\section*{Thermal bond rupture when the energy comes in quanta}

A weakly damped bond with energy relaxation rate $g$, modelled as a harmonic well cut off at $E_b\gg k_BT$, breaks thermally at the rate
\begin{equation}
k_0=g\,b\,e^{-b},\qquad b=\frac{E_b}{k_BT}.
\label{eq:k0}
\end{equation}
This formula treats the vibrational energy as continuous. We locate that assumption, drop it, and evaluate the change for a model Si--D stretch mode. At each prompt, write down your prediction before reading on.

\subsection*{Premises}

The bond is a harmonic oscillator of angular frequency $\omega_0$ with levels $n=0,1,2,\dots$ A bond that reaches level $N$ breaks and does not return. We count $E_b$ from the lowest state, so that
\begin{equation}
E_b=N\hbar\omega_0,\qquad \theta=\frac{\hbar\omega_0}{k_BT},\qquad b=N\theta .
\end{equation}
Weak damping means that the energy lost per period at the threshold, $2\pi gE_b/\omega_0$, is much less than $k_BT$, that is, $gb\ll\omega_0/2\pi$.

A bath at temperature $T$ couples linearly to the bond coordinate. We take the populations $p_n$ to obey a master equation with the golden-rule rates $u_n$ for $n\to n+1$ and $d_n$ for $n\to n-1$:
\begin{equation}
u_n=g\bar n\,(n+1),\qquad d_n=g(\bar n+1)\,n,\qquad \bar n=\frac{1}{e^{\theta}-1}.
\end{equation}
Since $u_n-d_n=-g(n-\bar n)$, the mean energy of the uncut oscillator relaxes at the rate $g$; we call $1/g$ the lifetime of the mode. With $\bar n+1=e^{\theta}\bar n$, the net current from $n$ to $n+1$ is
\begin{equation}
J_n=u_np_n-d_{n+1}p_{n+1}=g\bar n\,(n+1)\left(p_n-e^{\theta}p_{n+1}\right).
\label{eq:Jn}
\end{equation}

We define the rupture rate as $1/\tau$, where $\tau$ is the mean time to rupture from the lowest state. To find it, replace every broken bond by a fresh one in that state. In the steady state the same current $J$ crosses every step, and $\tau$ is the total population divided by $J$.

\subsection*{Where the assumption enters}

\textbf{Predict.} Which quantity must be small for Eq.~\eqref{eq:Jn} to become a diffusion current in energy?

\medskip
It is $\theta$. Put $x=n\theta$ and $p_n=\theta P(x)$, and make two replacements. First, $\bar n$ becomes its equipartition value $1/\theta$. Second, the difference $P(x)-e^{\theta}P(x+\theta)$ becomes $-\theta(P+P')$. Both are leading terms for $\theta\ll1$, and as $\theta\to0$ they give
\begin{equation}
J=-g\,x\,(P+P').
\end{equation}
For constant $J$ and $P(b)=0$ the solution is
\begin{equation}
P(x)=\frac{J}{g}\,e^{-x}\int_x^b\frac{e^{y}}{y}\,dy .
\end{equation}
Integrate over $x$ from $0$ to $b$ and exchange the order of integration. The inner integral is $1-e^{-y}$, so the mean time for continuous energy is
\begin{equation}
g\tau_c=\int_0^b f(y)\,dy,\qquad f(y)=\frac{e^{y}-1}{y}.
\label{eq:tc}
\end{equation}
For large $b$, expand $1/y$ about the upper limit to obtain the asymptotic series
\begin{equation}
g\tau_c\simeq\frac{e^{b}}{b}\left(1+\frac1b+\dots\right).
\label{eq:asym}
\end{equation}
Its leading term gives Eq.~\eqref{eq:k0}. That result therefore rests on two separate inequalities, $E_b\gg k_BT$ and $\hbar\omega_0\ll k_BT$. We keep the first and drop the second.

\subsection*{Keeping the steps}

\textbf{Predict.} At the same $E_b$, $T$ and $g$, does a bond with discrete levels last for a longer or a shorter time?

\medskip
Set $J_n=J$ in Eq.~\eqref{eq:Jn} and multiply by $e^{n\theta}$:
\begin{equation}
e^{n\theta}p_n-e^{(n+1)\theta}p_{n+1}=\frac{J\,e^{n\theta}}{g\bar n\,(n+1)}.
\end{equation}
Adding these equations from $n$ to $N-1$, with $p_N=0$, gives
\begin{equation}
p_n=\frac{J}{g\bar n}\,e^{-n\theta}\sum_{j=n+1}^{N}\frac{e^{(j-1)\theta}}{j}.
\end{equation}
Now sum over $n$ and exchange the sums. The inner one is geometric and equals $(1-e^{-j\theta})/(1-e^{-\theta})$. Because $\bar n(1-e^{-\theta})=e^{-\theta}$, the mean time on the ladder of levels is
\begin{equation}
g\tau_q=\sum_{j=1}^{N}\frac{e^{j\theta}-1}{j}=\theta\sum_{j=1}^{N}f(j\theta).
\label{eq:tq}
\end{equation}
This is the Riemann sum for Eq.~\eqref{eq:tc}, with step $\theta$ and with $f$ taken at the right end of each step. The power series of $f$ has positive coefficients, so $f$ increases for $y>0$ and the sum exceeds the integral. The bond with discrete levels lasts longer.

\subsection*{The first correction}

\textbf{Predict.} Is the excess of first or of second order in $\theta$?

\medskip
The trapezoidal rule reproduces the integral with an error of order $\theta^2$ at fixed $b$. Our sum differs from that rule by half a step at each end, and $f(0)=1$, so
\begin{equation}
g\tau_q=g\tau_c+\frac{\theta}{2}\left[f(b)-1\right]+O(\theta^2).
\end{equation}
For large $b$, both $f(b)$ and $g\tau_c$ have the leading term $e^b/b$. To first order in $\theta$ and leading order in $1/b$,
\begin{equation}
\tau_q\simeq\frac{1}{k_0}\left(1+\frac{\theta}{2}\right),\qquad
\frac{1}{\tau_q}\simeq k_0\left(1-\frac{\hbar\omega_0}{2k_BT}\right).
\label{eq:first}
\end{equation}

To remove the restriction on $\theta$, count down from the top of the ladder in Eq.~\eqref{eq:tq}. Put $j=N-m$ and expand $1/j=(1+m/N+\dots)/N$. Keep the terms proportional to $e^b$ and extend the sum over $m$ to infinity, which gives for large $N$ and $b$
\begin{equation}
g\tau_q\simeq\frac{e^b}{N}\sum_{m=0}^{\infty}e^{-m\theta}\left(1+\frac mN+\dots\right)
=\frac{e^b}{N(1-e^{-\theta})}\left(1+\frac{\bar n}{N}+\dots\right).
\end{equation}
As $\theta\to0$, the term $\bar n/N$ becomes the $1/b$ of Eq.~\eqref{eq:asym}. The leading term, with $N=b/\theta$, is
\begin{equation}
\frac{1}{\tau_q}\simeq k_0\,Q(\theta),\qquad Q(\theta)=\frac{1-e^{-\theta}}{\theta}.
\label{eq:Q}
\end{equation}
For small $\theta$, $Q=1-\theta/2+\dots$, in agreement with Eq.~\eqref{eq:first}. For large $\theta$ the rate tends to $gNe^{-b}$: the prefactor counts the barrier in quanta instead of in units of $k_BT$.

\subsection*{A model Si--D stretch mode at 400 K}

Assume a wavenumber of 1500~cm$^{-1}$, a threshold at level $N=8$, and a lifetime of 0.1~ns, shortened from an assumed reference value of 1~ns. The results below belong to this model. The quantum is 0.186~eV and $E_b=1.49$~eV, so that $\theta=5.40$ and $b=43.2$. The product $gb$ is 0.96\% of $\omega_0/2\pi$, so the premise of weak damping is met.

\medskip
\textbf{Predict.} Will the first correction suffice?

\medskip
It will not. The correction $\theta/2=2.70$ exceeds the unit term it corrects, and the first-order rate in Eq.~\eqref{eq:first} is negative. We need Eq.~\eqref{eq:Q}, which gives $Q=0.185$ and lengthens the mean time by the factor 5.42.

\begin{center}
\begin{tabular}{lr}
\hline
Expression & Mean time to rupture (days)\\
\hline
$1/k_0$, Eq.~\eqref{eq:k0} & 149\\
Integral, Eq.~\eqref{eq:tc} & 153\\
First-order time, Eq.~\eqref{eq:first} & 552\\
$1/(k_0Q)$, Eq.~\eqref{eq:Q} & 809\\
Full sum, Eq.~\eqref{eq:tq} & 810\\
\hline
\end{tabular}
\end{center}

The full sum exceeds $1/(k_0Q)$ by 0.065\%. The integral exceeds $1/k_0$ by 2.4\%, so here the finite barrier height matters much less than the size of the quantum.

\medskip
\textbf{Predict.} Does the shorter lifetime protect the bond, or change $Q$?

\medskip
It does neither. Both $u_n$ and $d_n$ are proportional to $g$, so a bath that removes quanta faster also supplies them faster. With the reference lifetime the full sum gives 8.10 thousand days, which is 10 times the value in the table. Since $\tau_c$ and $\tau_q$ both scale as $1/g$, their ratio is independent of the lifetime.

\subsection*{Where the barrier is counted from}

\textbf{Predict.} Level $N$ lies $E_b+\hbar\omega_0/2$ above the minimum of the potential. What happens if this height is used as the barrier in Eq.~\eqref{eq:k0}?

\medskip
The continuous-energy rate becomes $k_0'=g(b+\theta/2)\,e^{-b-\theta/2}$, and
\begin{equation}
\frac{k_0Q}{k_0'}=\frac{2N}{2N+1}\,\frac{\sinh(\theta/2)}{\theta/2}.
\end{equation}
The last factor is $1+\theta^2/24+\dots$, and the first tends to one for large $N$. At leading order in $1/b$, the first correction in Eq.~\eqref{eq:first} is therefore equivalent to raising the barrier by half a quantum. In the model, the rate on the ladder is 0.185 times the continuous-energy rate when the two barriers are equal as counted from the lowest state, and 2.58 times that rate when they are equal as counted from the minimum of the potential.

The step $\theta$ is varied in the figure at fixed $b=43.2$, and the mean times are shown in units of the continuous-energy value $1/k_0$. For small $\theta$, both the first-order time and the time $1/k_0'$ with the barrier raised by half a quantum follow the ladder result $1/Q$; for large $\theta$, the first is too short and the second too long. At the model value $\theta=5.40$, only $1/Q$ meets the full sum.

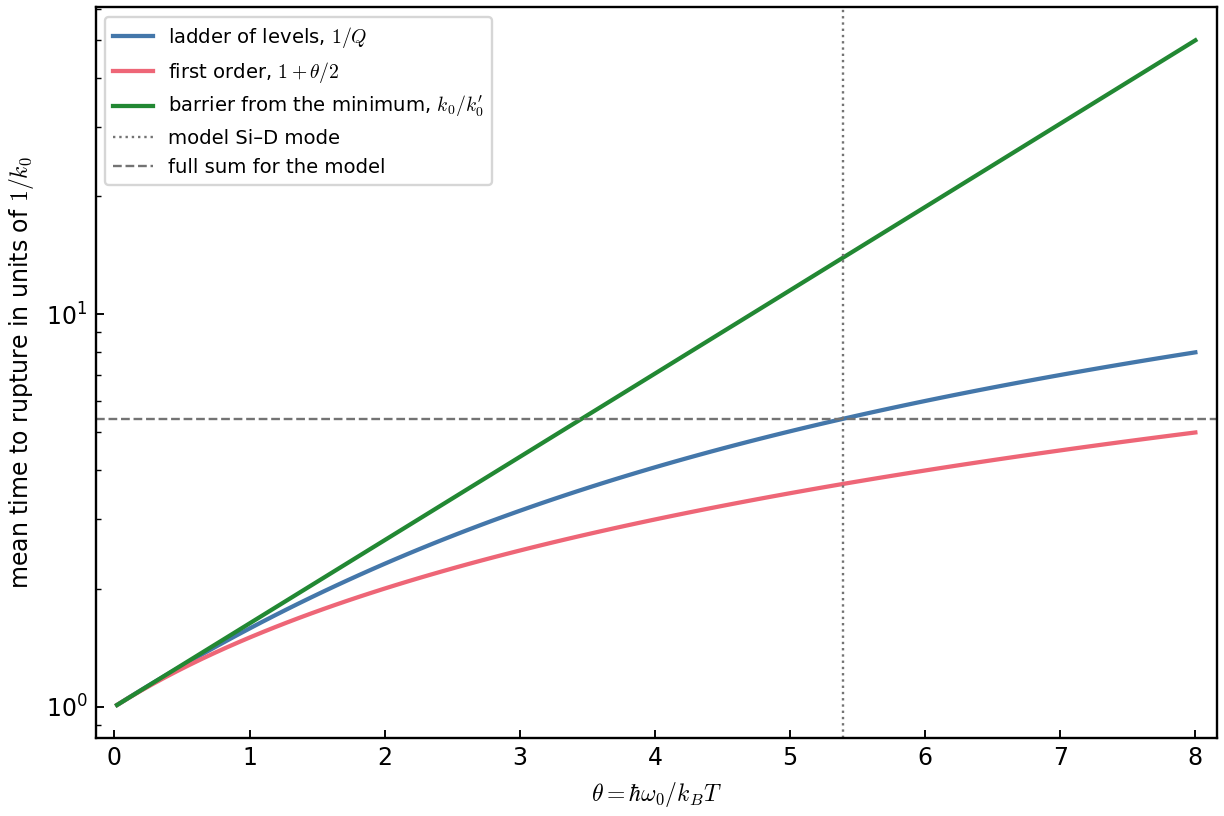

